# How transparent must a spin-injecting contact be?

A steady current flows from a ferromagnetic metal into a semiconductor. If the contact has no resistance and flips no spins, linear diffusive transport theory gives the current polarization at the contact as

$$P_0=\frac{\beta r_F}{r_F+r_N}.$$

Here $\beta=0.5$ is the polarization of the metal's conductivity. The spin resistances $r_F=10^{-15}$ and $r_N=10^{-9}\ \Omega\,\mathrm{m^2}$ measure how strongly the metal and the semiconductor resist a spin current.

A contact with resistance $r_b$ and spin selectivity $\gamma$ presents $2(1\mp\gamma)r_b$ to the up and down spins. The polarization is then

$$P=\frac{\beta r_F+\gamma r_b}{r_F+r_N+r_b}.$$

The values roughly suit a metal on lightly doped n-type GaAs at 300 K.

**1. Could a resistance measurement show whether the contact is selective?**

Not in practice. In panel (a) the dashed purple curve lies on the pale one throughout. Selectivity lowers this resistance through one term proportional to $\gamma^2$ and another proportional to $\gamma r_F$. Both are tiny: together they stay below one part in $10^4$ here. In the polarization, by contrast, $\gamma r_b$ has only the minute $\beta r_F$ to compete with, and the same two contacts separate widely: compare the two dots in panel (b). A resistance that looks ideal therefore does not justify using $P_0$.

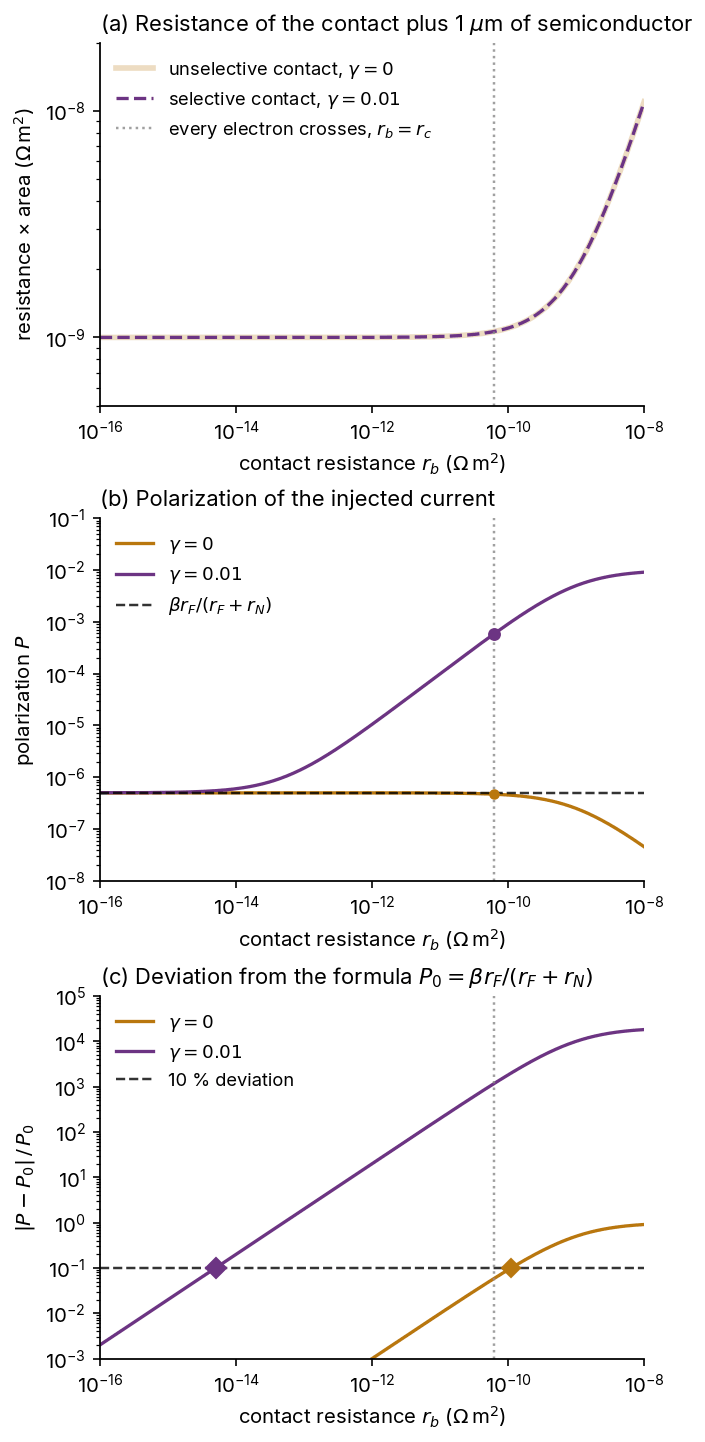

**2. Over what range is $P_0$ good to 10%?**

The diamonds in panel (c) mark the limits:

- **$\gamma=0$:** $r_b$ up to about $1\times10^{-10}\ \Omega\,\mathrm{m^2}$
- **$\gamma=0.01$:** $r_b$ up to about $5\times10^{-15}\ \Omega\,\mathrm{m^2}$

Now find the dotted line, which marks $r_c$, the resistance that remains when every electron reaching the contact crosses it. It falls between the diamonds. The unselective contact can thus meet the 10% criterion, but with $\gamma=0.01$ even perfect transmission leaves the resistance about four decades too high.

**3. Why does one percent of selectivity shrink the range so much?**

Divide the two formulas:

$$\frac{P}{P_0}=\frac{1+\gamma r_b/(\beta r_F)}{1+r_b/(r_F+r_N)}.$$

For $\gamma=0$ only the denominator matters. The contact resistance competes with $r_N$, and the 10% limit is close to $r_N/9$.

With selectivity, the numerator compares $\gamma r_b$ with $\beta r_F$, the very weak spin source provided by the metal. The limit is now approximately

$$r_b=\frac{0.1\,\beta r_F}{\gamma}=\frac{0.1\times0.5\times10^{-15}}{0.01}=5\times10^{-15}\ \Omega\,\mathrm{m^2}.$$

So "small contact resistance" has two meanings: small beside $r_N$ for the total resistance, but small beside $\beta r_F/\gamma$ for the polarization.

**4. How small must $\gamma$ be for $P_0$ to hold at the dotted line?**

At fixed $r_b$, $P$ is linear in $\gamma$, so the two curves in panel (c) suffice. Where the orange curve meets the dotted line, the deviation is about 0.06. Panel (b) shows its sign: resistance alone lowers $P$. A positive $\gamma$ may therefore add 0.16 before the total reaches $+0.10$.

Next read the height $h$ at which the purple curve meets the dotted line in panel (c). That deviation comes almost entirely from $\gamma=0.01$, so the largest allowed value is

$$\gamma_{\max}\approx0.01\times\frac{0.16}{h}.$$

Your reading should give between one and two parts per million. For a contact that favours the opposite spin, the allowance is only about 0.04, and the limit on $|\gamma|$ is four times tighter.

The model for $r_c$ fixes its scale, not its second digit, but no such correction would make a selectivity of one percent harmless. A real junction of this kind usually lies far outside the range: its Schottky barrier gives a contact resistance of order $1\ \Omega\,\mathrm{m^2}$, well beyond the right edge of the figure. There $P_0$ fails even for $\gamma=0$.